\section*{Box--Meyer posterior odds for an active unreplicated effect}

\subsection*{Statement}

An unreplicated two-level experiment of $n$ runs yields $n-1$ contrasts, each of which estimates one effect. An effect is \emph{inert} if it is zero and \emph{active} otherwise. Let the contrast of an inert effect be normal with mean zero and variance $s^2$. Let that of an active effect, averaged over the unknown size of the effect, be normal with mean zero and variance $k^2s^2$, where $k>1$. Let each effect be active with prior probability $a$, independently of the others. If $s$, $k$ and $a$ are known and premises P1--P4 below hold, the posterior odds that an effect with observed contrast $c$ is active are
\begin{equation}\label{eq:odds}
\Omega(c)=\frac{a}{1-a}\,\frac{1}{k}\,
\exp\left[\frac{c^2}{2s^2}\left(1-\frac{1}{k^2}\right)\right],
\end{equation}
and the posterior probability that it is active is $p=\Omega/(1+\Omega)$. In terms of the standardized contrast $u$ and the weight $w$, the odds are the prior odds multiplied by a Bayes factor $\Lambda$:
\begin{equation}\label{eq:bf}
\Omega=\frac{a}{1-a}\,\Lambda,\qquad
\Lambda=\frac{1}{k}\,e^{wu^2/2},\qquad
u=\frac{c}{s},\qquad w=1-\frac{1}{k^2}.
\end{equation}
Three further results follow from the same premises.

\paragraph{Threshold.} If declaring an inert effect active costs $r$ times as much as missing an active one, the expected loss is least when an effect is declared active for $|c|>su_r$, where
\begin{equation}\label{eq:thr}
u_r=\sqrt{\frac{2}{w}\,\ln\frac{rk(1-a)}{a}},
\end{equation}
provided that the argument of the logarithm is at least 1.

\paragraph{Bound.} For $|u|\le1$ the Bayes factor is below 1 for every $k>1$. For $|u|>1$ its largest value over $k$ is reached at $k=|u|$ and equals
\begin{equation}\label{eq:max}
\Lambda_{\max}=\frac{1}{|u|}\,e^{(u^2-1)/2}.
\end{equation}

\paragraph{Size of the effect.} The posterior mean and variance of the effect $\theta$ are
\begin{equation}\label{eq:mom}
\mathrm{E}(\theta\mid c)=pwc,\qquad
\mathrm{Var}(\theta\mid c)=pws^2+p(1-p)w^2c^2.
\end{equation}

\subsection*{Premises and conventions}

The normal density with mean zero and standard deviation $b$ is written
\begin{equation}\label{eq:phi}
\phi(t;b)=\frac{1}{b\sqrt{2\pi}}\exp\left(-\frac{t^2}{2b^2}\right).
\end{equation}
The odds of an event are its probability divided by the probability of its complement. The symbol $\mathbf{1}$ is the column of $n$ ones, and $\mathsf{T}$ marks a transpose.

\paragraph{P1. Orthogonal design.} The design has $n-1$ columns $\mathbf{x}_1,\dots,\mathbf{x}_{n-1}$, each with $n$ entries equal to $+1$ (high level) or $-1$ (low level), such that
\begin{equation}\label{eq:orth}
\mathbf{1}^{\mathsf T}\mathbf{x}_j=0,\qquad
\mathbf{x}_j^{\mathsf T}\mathbf{x}_l=n\,\delta_{jl}.
\end{equation}
A full two-level factorial meets this premise when its columns are the entrywise products of all nonempty sets of factor columns. Reversing the level of one factor in such a set pairs off runs of opposite sign, so each column sums to zero. Since every entry squares to 1, the entrywise product of two different columns is again a column of this kind, and its zero sum is the orthogonality of the two.

\paragraph{P2. Response.} Each run is made once, and the column of responses is
\begin{equation}\label{eq:model}
\mathbf{y}=\mu\mathbf{1}+\frac12\sum_{j=1}^{n-1}\theta_j\mathbf{x}_j+\mathbf{e}.
\end{equation}
The level $\mu$ is a constant that need not be known. The errors $e_i$ are independent and normal, with mean zero and common standard deviation $\sigma$. With the factor $1/2$, the effect $\theta_j$ is the change in mean response from the low to the high level of column $j$. If several factorial terms share a column, $\theta_j$ is their signed sum. The contrast $c_j$ is the mean of the $n/2$ responses at the high level minus the mean of the $n/2$ at the low level:
\begin{equation}\label{eq:contrast}
c_j=\frac{2}{n}\,\mathbf{x}_j^{\mathsf T}\mathbf{y}.
\end{equation}

\paragraph{P3. Prior.} Each column has an indicator $z_j$, equal to 1 with probability $a$ and to 0 with probability $1-a$, where $0<a<1$. If $z_j=0$, then $\theta_j=0$. If $z_j=1$, then $\theta_j$ has the density $\phi(\theta_j;\tau)$ with $\tau>0$, so that it is nonzero with probability one and either sign is equally likely. The pairs $(z_j,\theta_j)$ are independent of one another and of the errors.

\paragraph{P4. Known parameters.} The values of $\sigma$, $\tau$ and $a$ are fixed independently of the responses being analysed. The parameters in \eqref{eq:odds} are defined from them by
\begin{equation}\label{eq:sk}
s^2=\frac{4\sigma^2}{n},\qquad k^2=1+\frac{\tau^2}{s^2}.
\end{equation}
Hence $k>1$ and $0<w<1$, and specifying $(s,k)$ is equivalent to specifying $(\sigma,\tau)$.

\subsection*{Proof of the odds formula}

\paragraph{Step 1. The contrasts have independent errors of variance $s^2$.} Let $H$ be the square matrix whose columns are $\mathbf{1},\mathbf{x}_1,\dots,\mathbf{x}_{n-1}$, each divided by $\sqrt n$. By \eqref{eq:orth}, $H^{\mathsf T}H$ is the identity. Define the transformed errors $\boldsymbol{\eta}=H^{\mathsf T}\mathbf{e}$, with components $\eta_0,\dots,\eta_{n-1}$. An orthogonal transformation preserves length and has a Jacobian of modulus 1, so the joint density of the errors becomes
\begin{equation}
\frac{\exp(-\mathbf{e}^{\mathsf T}\mathbf{e}/2\sigma^2)}{(2\pi\sigma^2)^{n/2}}
=\frac{\exp(-\boldsymbol{\eta}^{\mathsf T}\boldsymbol{\eta}/2\sigma^2)}{(2\pi\sigma^2)^{n/2}}
=\prod_{j=0}^{n-1}\phi(\eta_j;\sigma).
\end{equation}
The $\eta_j$ are therefore independent and normal with variance $\sigma^2$. Insert \eqref{eq:model} into \eqref{eq:contrast} and into the mean response $\bar y=\mathbf{1}^{\mathsf T}\mathbf{y}/n$. Orthogonality removes $\mu$ and all other effects from $c_j$, and removes all effects from $\bar y$:
\begin{equation}\label{eq:split}
c_j=\theta_j+\frac{2}{\sqrt n}\,\eta_j,\qquad
\bar y=\mu+\frac{\eta_0}{\sqrt n}.
\end{equation}
Given the effects, the contrasts are thus independent of one another and of $\bar y$, and $c_j$ is normal with mean $\theta_j$ and variance $4\sigma^2/n=s^2$. Because $H$ is square, $HH^{\mathsf T}$ is also the identity, and applying it to $\mathbf{y}$ gives
\begin{equation}
\mathbf{y}=\bar y\,\mathbf{1}+\frac12\sum_{j=1}^{n-1}c_j\mathbf{x}_j.
\end{equation}
The responses can be recovered from the mean and the contrasts, so conditioning on these is the same as conditioning on $\mathbf{y}$.

\paragraph{Step 2. An active contrast has variance $k^2s^2$.} Drop the index $j$, and let $f_z(c)$ be the density of a contrast given its indicator. For $z=0$ the effect is zero, and \eqref{eq:split} gives
\begin{equation}\label{eq:f0}
f_0(c)=\phi(c;s).
\end{equation}
For $z=1$ the density at a given effect is averaged over the prior of P3:
\begin{equation}\label{eq:conv}
f_1(c)=\int_{-\infty}^{\infty}\phi(c-\theta;s)\,\phi(\theta;\tau)\,d\theta.
\end{equation}
By \eqref{eq:sk}, $\tau^2=(k^2-1)s^2=wk^2s^2$, and so $1/s^2+1/\tau^2=1/(ws^2)$. The exponents of the two factors can then be combined by completing the square in $\theta$:
\begin{equation}
\begin{aligned}
\frac{(c-\theta)^2}{s^2}+\frac{\theta^2}{\tau^2}
&=\frac{\theta^2-2wc\theta}{ws^2}+\frac{c^2}{s^2}\\
&=\frac{(\theta-wc)^2}{ws^2}+\frac{(1-w)c^2}{s^2}\\
&=\frac{(\theta-wc)^2}{ws^2}+\frac{c^2}{k^2s^2}.
\end{aligned}
\end{equation}
The normalizing constants regroup in the same way, since $s\tau=(ks)(s\sqrt w)$. Therefore
\begin{equation}\label{eq:prod}
\phi(c-\theta;s)\,\phi(\theta;\tau)=\phi(c;ks)\,\phi(\theta-wc;s\sqrt w).
\end{equation}
The last factor is a normalized density in $\theta$ and integrates to 1 in \eqref{eq:conv}, leaving
\begin{equation}\label{eq:f1}
f_1(c)=\phi(c;ks).
\end{equation}
Equations \eqref{eq:f0} and \eqref{eq:f1} are the two distributions of the statement. The variance $k^2s^2=s^2+\tau^2$ of an active contrast contains both the error and the prior spread of the effect.

\paragraph{Step 3. The posterior factorizes over the columns.} Let $\mathbf{z}=(z_1,\dots,z_{n-1})$ be a pattern of active and inert effects, and put $a_1=a$ and $a_0=1-a$. By P3 the prior probability of the pattern is $\prod_j a_{z_j}$. Given the pattern, the effects are independent, so the integral over them splits into one integral of the form \eqref{eq:conv} for each active column. With Step 1, the joint density of the mean and the contrasts given $\mathbf{z}$ is
\begin{equation}
\phi(\bar y-\mu;\sigma/\sqrt n)\prod_{j=1}^{n-1}f_{z_j}(c_j).
\end{equation}
In Bayes' theorem the first factor is common to all patterns and cancels, which removes $\mu$. The remaining denominator is a sum over all $2^{n-1}$ patterns. By the distributive law it is a product:
\begin{equation}
\sum_{\mathbf{z}}\prod_j a_{z_j}f_{z_j}(c_j)
=\prod_j\left[(1-a)f_0(c_j)+af_1(c_j)\right].
\end{equation}
The posterior probability of the pattern is consequently
\begin{equation}\label{eq:pattern}
P(\mathbf{z}\mid\mathbf{y})=\prod_{j=1}^{n-1}
\frac{a_{z_j}f_{z_j}(c_j)}{(1-a)f_0(c_j)+af_1(c_j)}.
\end{equation}
Each factor sums to 1 over the two values of its own indicator. Summing over every indicator except $z_j$ therefore leaves
\begin{equation}\label{eq:p}
p_j=P(z_j=1\mid\mathbf{y})=\frac{af_1(c_j)}{(1-a)f_0(c_j)+af_1(c_j)}.
\end{equation}
Under P1--P4 the indicators thus remain independent after the experiment, and the probability for column $j$ depends on the responses through $c_j$ alone.

\paragraph{Step 4. The ratio.} The probabilities $p_j$ and $1-p_j$ share the denominator of \eqref{eq:p}, which cancels in the odds. Inserting \eqref{eq:f0} and \eqref{eq:f1}, written out with \eqref{eq:phi}, gives
\begin{equation}
\begin{aligned}
\Omega(c)=\frac{af_1(c)}{(1-a)f_0(c)}
&=\frac{a}{1-a}\,\frac{s\sqrt{2\pi}}{ks\sqrt{2\pi}}
\exp\left(-\frac{c^2}{2k^2s^2}+\frac{c^2}{2s^2}\right)\\
&=\frac{a}{1-a}\,\frac1k\exp\left[\frac{c^2}{2s^2}\left(1-\frac1{k^2}\right)\right].
\end{aligned}
\end{equation}
This proves \eqref{eq:odds} and identifies $\Lambda$ as $f_1/f_0$. The factor $1/k$ is the ratio of the heights of the two densities at $c=0$, and the exponential comes from the slower decay of the wider one. Solving $\Omega=p/(1-p)$ for $p$ gives $p=\Omega/(1+\Omega)$.

\subsection*{Proof of the further results}

\paragraph{Threshold and error rates.} The logarithm of \eqref{eq:bf} is linear in $u^2$:
\begin{equation}\label{eq:log}
\ln\Omega=\ln\frac{a}{(1-a)k}+\frac{w}{2}\,u^2.
\end{equation}
Since $w>0$, the odds are even in $c$ and rise strictly with $|c|$ from their least value $a/[(1-a)k]$ at $c=0$. The observation raises the odds above their prior value when $\Lambda>1$, that is, when $|u|$ exceeds
\begin{equation}\label{eq:neutral}
u_{\mathrm N}=\sqrt{\frac{2\ln k}{w}}.
\end{equation}

Assign a loss $L>0$ to missing an active effect, a loss $rL$ with $r>0$ to declaring an inert effect active, and no loss to a correct decision. Let the losses of different columns add, so that each column can be decided separately. Declaring an effect active has posterior expected loss $rL(1-p)$, and declaring it inert has $Lp$. The first is smaller when $\Omega>r$. By \eqref{eq:log} this condition reads
\begin{equation}
\frac{w}{2}\,u^2>\ln\frac{rk(1-a)}{a},
\end{equation}
which proves \eqref{eq:thr}. If the right side is negative, every contrast meets the condition. Solved for the prior probability at a given Bayes factor, the same condition is
\begin{equation}\label{eq:acrit}
a>\frac{r}{r+\Lambda}.
\end{equation}

A normal variable with mean zero and standard deviation $b$ exceeds $t\ge0$ in magnitude with probability $\mathrm{erfc}[t/(b\sqrt2)]$, where erfc is the complementary error function. The standardized contrast has $b=1$ for an inert effect and $b=k$ for an active one. The probability $P_{\mathrm F}$ of declaring a given inert effect active, and the probability $P_{\mathrm D}$ of detecting an active effect, averaged over its prior size, are therefore
\begin{equation}\label{eq:rates}
P_{\mathrm F}=\mathrm{erfc}\frac{u_r}{\sqrt2},\qquad
P_{\mathrm D}=\mathrm{erfc}\frac{u_r}{k\sqrt2}.
\end{equation}

\paragraph{Bound.} At fixed $u$, differentiation of $\ln\Lambda=-\ln k+u^2(1-1/k^2)/2$ gives
\begin{equation}
\frac{\partial\ln\Lambda}{\partial k}=-\frac1k+\frac{u^2}{k^3}=\frac{u^2-k^2}{k^3}.
\end{equation}
As $k\to1$ the two densities coincide and $\Lambda\to1$. For $|u|\le1$ the derivative is negative at every $k>1$, so $\Lambda<1$. For $|u|>1$ it is positive below $k=|u|$ and negative above, so this point is the maximum, and substitution into \eqref{eq:bf} gives \eqref{eq:max}. Moreover $\Lambda\le e^{u^2/2}/k$, so that $\Lambda\to0$ as $k\to\infty$: widening the prior of the active effects without limit drives the odds for any fixed contrast to zero.

\paragraph{Size of the effect.} By P3 and Step 1, the pair $(\theta_j,c_j)$ is independent of the other contrasts and of $\bar y$, so conditioning on its own contrast suffices. Given $z=1$, Bayes' theorem makes the density of $\theta$ the left side of \eqref{eq:prod} divided by $f_1(c)$. This quotient is $\phi(\theta-wc;s\sqrt w)$, a normal density with mean $wc$ and variance $ws^2$. Given $z=0$, the effect is zero. Weighting the two cases by $p$ and $1-p$ gives
\begin{equation}
\mathrm{E}(\theta\mid c)=pwc,\qquad
\mathrm{E}(\theta^2\mid c)=p\,(ws^2+w^2c^2).
\end{equation}
Subtracting the square of the first expression from the second proves \eqref{eq:mom}. The first term of that variance comes from uncertainty about the size of an active effect, and the second from uncertainty about whether the effect is active. Since $0<pw<1$, the posterior mean lies between zero and the observed contrast.

\subsection*{Illustration: an eight-run lithography overlay experiment}

A model lithography step is run once at each combination of two levels of chuck temperature ($A$), wafer clamping pressure ($B$) and alignment-mark layout ($C$). The response is the signed overlay offset along one axis between the exposed layer and the layer beneath, averaged over one wafer. The design columns and the made-up readings are as follows.
\[
\begin{array}{c|ccccccc|c}
\text{run}&A&B&C&AB&AC&BC&ABC&y\ (\text{nm})\\ \hline
1&-&-&-&+&+&+&-&2.25\\
2&+&-&-&-&-&+&+&3.35\\
3&-&+&-&-&+&-&+&1.75\\
4&+&+&-&+&-&-&-&3.35\\
5&-&-&+&+&-&-&+&3.00\\
6&+&-&+&-&+&-&-&3.60\\
7&-&+&+&-&-&+&-&3.20\\
8&+&+&+&+&+&+&+&3.50
\end{array}
\]
Take P1--P4 to hold, with an assumed run-to-run standard deviation $\sigma=0.3$ nm, an assumed prior probability $a=0.2$, an assumed ratio $k=10$ and an assumed loss ratio $r=1$. The results below belong to this model. Equations \eqref{eq:sk} and \eqref{eq:bf} give $s=0.212$ nm, $\tau=2.11$ nm and $w=0.99$, and the prior odds are $0.25$.

For the mark layout, the mean of runs 5 to 8 minus the mean of runs 1 to 4 is $c=0.65$ nm. Then $u=3.06$, the exponent is $wu^2/2=4.647$, and
\begin{equation}
\Omega=0.25\times10.43=2.61,\qquad p=0.723.
\end{equation}
The same steps for all seven columns, with the posterior mean from \eqref{eq:mom}, give
\[
\begin{array}{c|rrrrr}
&c\ (\text{nm})&u&\Omega&p&pwc\ (\text{nm})\\ \hline
A&0.90&4.24&185&0.995&0.886\\
B&-0.10&-0.47&0.0279&0.027&-0.003\\
C&0.65&3.06&2.61&0.723&0.465\\
AB&0.05&0.24&0.0257&0.025&0.001\\
AC&-0.45&-2.12&0.232&0.188&-0.084\\
BC&0.15&0.71&0.0320&0.031&0.005\\
ABC&-0.20&-0.94&0.0388&0.037&-0.007
\end{array}
\]
The threshold \eqref{eq:thr} is $u_r=2.73$, or $|c|=0.579$ nm. By \eqref{eq:rates} this rule declares a given inert effect active with probability 0.63\% and detects an active one with probability 78.5\%. Chuck temperature and mark layout exceed the threshold, and the other five contrasts fall below it. By \eqref{eq:pattern}, the probability that $A$ and $C$ are active and the other five inert is $0.516$.

The posterior standard deviations of the two declared effects are $0.220$ nm for $A$ and $0.339$ nm for $C$. For $C$, doubt about its activity contributes the larger of the two variance terms in \eqref{eq:mom}. By \eqref{eq:acrit}, $C$ stays declared for any prior probability above $0.087$ at the assumed $k$.

The interaction $AC$ lies more than two standard deviations $s$ from zero, yet its $|u|$ is below the value $u_{\mathrm N}=2.16$ of \eqref{eq:neutral}. Its Bayes factor is $0.928$, so the readings lower its odds. By \eqref{eq:max}, the most favourable choice $k=2.12$ would give $\Lambda_{\max}=2.71$ and odds of $0.678$. At the assumed $\sigma$ and $a$, this interaction is therefore more probably inert than active for every $k>1$.

How large must a contrast be before its effect is more probably active than inert? The figure shows $p$ against $|u|$ at $a=0.2$ for three values of $k$, with the seven contrasts marked on the curve for the assumed $k=10$, which crosses $p=1/2$ at $u_r=2.73$ and leaves only $C$ and $A$ above that level. The crossing moves down to $|u|=2.36$ for $k=3$ and up to $3.46$ for $k=100$, where $C$, at $u=3.06$, would no longer be declared active.

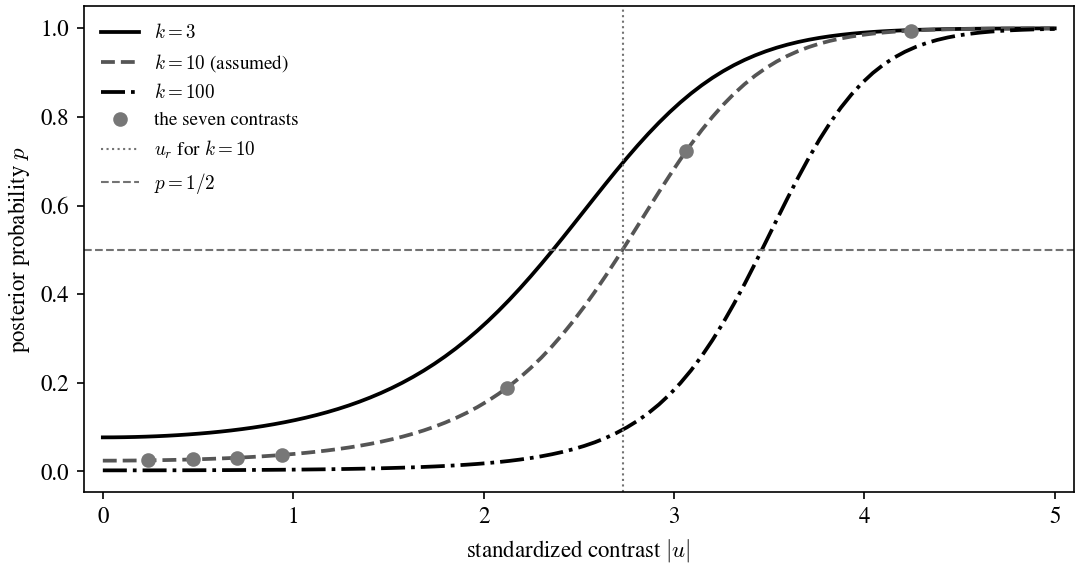

